## Appendix. Water tolerance of ammonia nitridation when the nitride is strained

### A.1 The criterion and the assumption of stress-free solids

An oxide $\mathrm{MO}_x$ is converted to the nitride $\mathrm{MN}_y$ by

$$\mathrm{MO}_x+y\,\mathrm{NH_3}+z\,\mathrm{H_2}=\mathrm{MN}_y+x\,\mathrm{H_2O},\qquad z=x-\tfrac32 y. \tag{A1}$$

The hydrogen balance $3y+2z=2x$ fixes $z$, and a negative $z$ makes hydrogen a product. With oxygen counted as $-2$ and nitrogen as $-3$, the metal has valence $2x$ in the oxide and $3y$ in the nitride. Since $z$ is half the difference, hydrogen cancels if and only if the valence is unchanged.

Both solids are taken to be pure and stoichiometric, at a uniform temperature $T$. The gas is ideal and its total pressure is the standard pressure $p_0$, with an inert gas making up the balance. The partial pressures $p_i$ are those at the solid, in units of $p_0$. They are treated as independent: equilibrium of ammonia with nitrogen and hydrogen is not imposed. With $\mu_i=\mu_i^\circ+RT\ln p_i$ for each gas, the change in Gibbs energy per mole of metal converted is

$$\Delta G=-RT\ln K+(\mu_{\rm nit}-\mu_{\rm nit}^\circ)-(\mu_{\rm ox}-\mu_{\rm ox}^\circ)+RT\ln\frac{p_{\rm H_2O}^{\,x}}{p_{\rm NH_3}^{\,y}\,p_{\rm H_2}^{\,z}}. \tag{A2}$$

Here $K$ is the equilibrium constant of (A1). The standard state of each solid is the stress-free bulk crystal, meaning one that bears the hydrostatic pressure $p_0$ and no other load.

The assumption examined here enters at this point. If both solids are stress-free, the two brackets in (A2) vanish. By the second law the reaction advances at fixed temperature and pressure only if $\Delta G<0$, that is, if

$$p_{\rm H_2O}^{\,x}<K\,p_{\rm NH_3}^{\,y}\,p_{\rm H_2}^{\,z}. \tag{A3}$$

The water pressure at which the two sides are equal is the water tolerance for stress-free solids,

$$W_0=\left(K\,p_{\rm NH_3}^{\,y}\,p_{\rm H_2}^{\,z}\right)^{1/x}. \tag{A4}$$

### A.2 Chemical potential of a strained nitride film

Now let the nitride be a flat, continuous film bonded to the oxide. The oxide is treated as a rigid substrate, which stores no elastic energy and imposes uniform principal strains $\varepsilon_1$ and $\varepsilon_2$ in the plane of the film. These strains, the area, and the surface and interface energies are taken to be independent of thickness. The surface and interface terms therefore drop out of $\Delta G$ as the film thickens.

The nitride is hexagonal, with its $c$ axis (axis 3) normal to the film. Strains are measured from the stress-free crystal at $T$. That state minimises the Helmholtz energy plus $p_0$ times the volume, so the increase of this sum has no term linear in strain. In linear elasticity a hexagonal crystal is isotropic in its basal plane, and axes 1 and 2 can be laid along the principal strains. In Voigt notation, the increase per unit unstrained volume is

$$u=\tfrac12C_{11}(\varepsilon_1^2+\varepsilon_2^2)+C_{12}\varepsilon_1\varepsilon_2+C_{13}(\varepsilon_1+\varepsilon_2)\varepsilon_3+\tfrac12C_{33}\varepsilon_3^2+\tfrac12C_{44}(\varepsilon_4^2+\varepsilon_5^2). \tag{A5}$$

Write $\varepsilon=(\varepsilon_1+\varepsilon_2)/2$ and $\delta=(\varepsilon_1-\varepsilon_2)/2$. The outer surface bears the gas pressure alone, so $\varepsilon_3$, $\varepsilon_4$ and $\varepsilon_5$ take the values that minimise $u$:

$$\varepsilon_3=-\frac{2C_{13}}{C_{33}}\,\varepsilon,\qquad \varepsilon_4=\varepsilon_5=0.$$

Substituting in (A5) and multiplying by the unstrained molar volume $V_{\rm m}$ of $\mathrm{MN}_y$ gives the elastic energy per mole,

$$g=V_{\rm m}\left[Y\varepsilon^2+(C_{11}-C_{12})\,\delta^2\right],\qquad Y=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}, \tag{A6}$$

where $Y$ is the biaxial modulus. A film containing $n$ moles stores the energy $ng$. Since $g$ is independent of $n$, differentiation gives $\mu_{\rm nit}-\mu_{\rm nit}^\circ=g$. The bracket for the oxide in (A2) remains zero.

### A.3 The corrected criterion

With this chemical potential, $\Delta G<0$ becomes

$$p_{\rm H_2O}^{\,x}<K\,e^{-g/RT}\,p_{\rm NH_3}^{\,y}\,p_{\rm H_2}^{\,z}. \tag{A7}$$

Strain multiplies $K$ by a factor that contains no partial pressure. The exponents are unchanged, and hydrogen still cancels for $x=3y/2$. At the same ammonia and hydrogen pressures, the tolerance $W$ of the strained film obeys

$$\frac{W}{W_0}=e^{-s},\qquad s=\frac{g}{xRT}. \tag{A8}$$

The constant $K$ has dropped out, so the relative correction can be evaluated without thermochemical data. The fractional loss of tolerance is $L=1-e^{-s}$, and its leading term is the first correction sought:

$$L\simeq s=\frac{V_{\rm m}\left[Y\varepsilon^2+(C_{11}-C_{12})\,\delta^2\right]}{xRT}. \tag{A9}$$

For $s>0$, Taylor's theorem shows that $s$ exceeds $L$ by less than $s^2/2$. The correction is of second order in strain and is unchanged when both strains are reversed, so compression and tension act alike.

Mechanical stability makes (A5) positive definite, which requires $C_{11}>|C_{12}|$, $C_{33}>0$ and $Y>0$. Any nonzero imposed strain therefore lowers the tolerance. In the interval $W<p_{\rm H_2O}<W_0$, forming stress-free nitride lowers the Gibbs energy, whereas thickening the strained film raises it. By (A7), restoring the tolerance to $W_0$ at fixed hydrogen pressure requires the ammonia pressure to rise by the factor $e^{g/yRT}$, at the expense of the inert gas.

Stability also gives a bound that needs a single elastic constant. Let $\varepsilon_{\max}$ be the larger of $|\varepsilon_1|$ and $|\varepsilon_2|$. Neither $|\varepsilon|$ nor $|\delta|$ exceeds it, and the two positive coefficients in the bracket of (A6) sum to at most $2C_{11}$. Hence

$$L\le L_{\max}=1-\exp\left(-\frac{2C_{11}V_{\rm m}\varepsilon_{\max}^2}{xRT}\right). \tag{A10}$$

### A.4 Size of the correction for Ga₂O₃ to GaN at 1200 K

Per mole of gallium the reaction is

$$\mathrm{GaO_{3/2}}+\mathrm{NH_3}=\mathrm{GaN}+\tfrac32\,\mathrm{H_2O},$$

with $x=3/2$, $y=1$ and $z=0$. Thus $W_0=(Kp_{\rm NH_3})^{2/3}$ and $s=2g/3RT$.

For wurtzite GaN the compiled values are $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa (Oses 2018). No temperature is stated for them, and they are assumed to apply at 1200 K. The model film is completed by the assumed parameters $C_{12}$ = 140 GPa, $C_{13}$ = 100 GPa and $V_{\rm m}$ = 14 cm³/mol. The numbers that follow are results for this model.

These constants satisfy the stability conditions and give $Y$ = 480 GPa, while $xRT$ = 15.0 kJ/mol. For equal principal strains ($\delta=0$), equation (A8) becomes

$$\frac{W}{W_0}=\exp\left(-\frac{\varepsilon^2}{\varepsilon_*^2}\right),\qquad \varepsilon_*=\sqrt{\frac{3RT}{2V_{\rm m}Y}}, \tag{A11}$$

with $\varepsilon_*$ = 4.72 %. The table evaluates the correction for four assumed strains of this kind. Its column $L_{\max}$ is independent of the assumed $C_{12}$ and $C_{13}$.

| Strain magnitude (%) | $g$ (kJ/mol) | First correction $s$ (%) | Loss $L$ (%) | Bound $L_{\max}$ (%) | Ammonia factor $e^{g/RT}$ |
|---|---|---|---|---|---|
| 0.5 | 0.168 | 1.12 | 1.12 | 1.81 | 1.017 |
| 1 | 0.672 | 4.49 | 4.39 | 7.04 | 1.070 |
| 2 | 2.69 | 18.0 | 16.4 | 25.3 | 1.309 |
| 3 | 6.04 | 40.4 | 33.2 | 48.1 | 1.833 |

If one principal strain is held at zero, then $\varepsilon=\delta=\varepsilon_1/2$ and $g=V_{\rm m}(Y+C_{11}-C_{12})\,\varepsilon_1^2/4$. For $\varepsilon_1$ = 2 % the loss is then 6.60 %, against 16.4 % when both axes carry that strain.

Equation (A11) can also be solved for the strain that a given gas permits. At a water pressure $\theta W_0$ with $0<\theta<1$, the film can thicken only if

$$|\varepsilon|<\varepsilon_*\sqrt{\ln(1/\theta)}. \tag{A12}$$

For the model film with equal principal strains at 1200 K, the tolerance stays within 1 % of the stress-free value up to a strain of 0.473 %, and it is halved at a strain of 3.93 %.

The plot below shows the loss $L$ of the model film at 1200 K against $\varepsilon_{\max}$, for equal principal strains and for one strain held at zero, together with the first correction $s$ for equal strains and the bound (A10). All four curves start quadratically, and both losses stay below $L_{\max}$, with the smaller loss when only one axis is strained. The first correction follows the equal-strain loss closely at small strain but overestimates it increasingly as the strain grows, and near the right edge it exceeds even the bound.

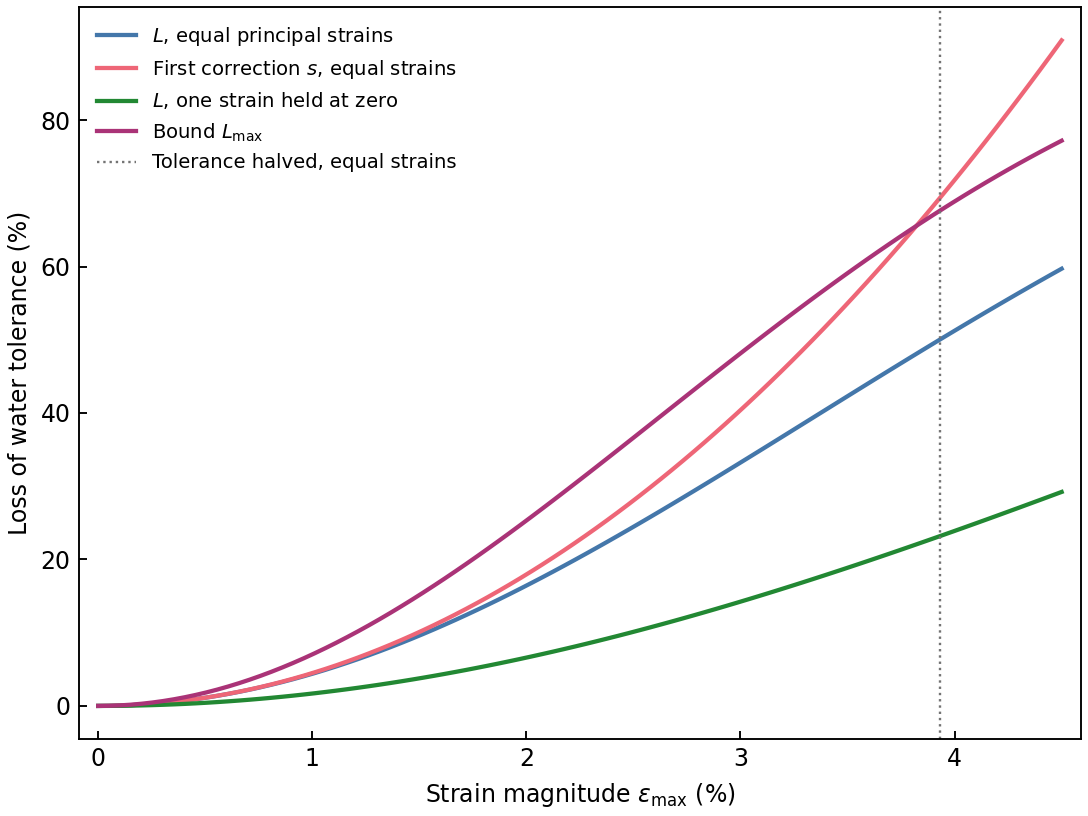

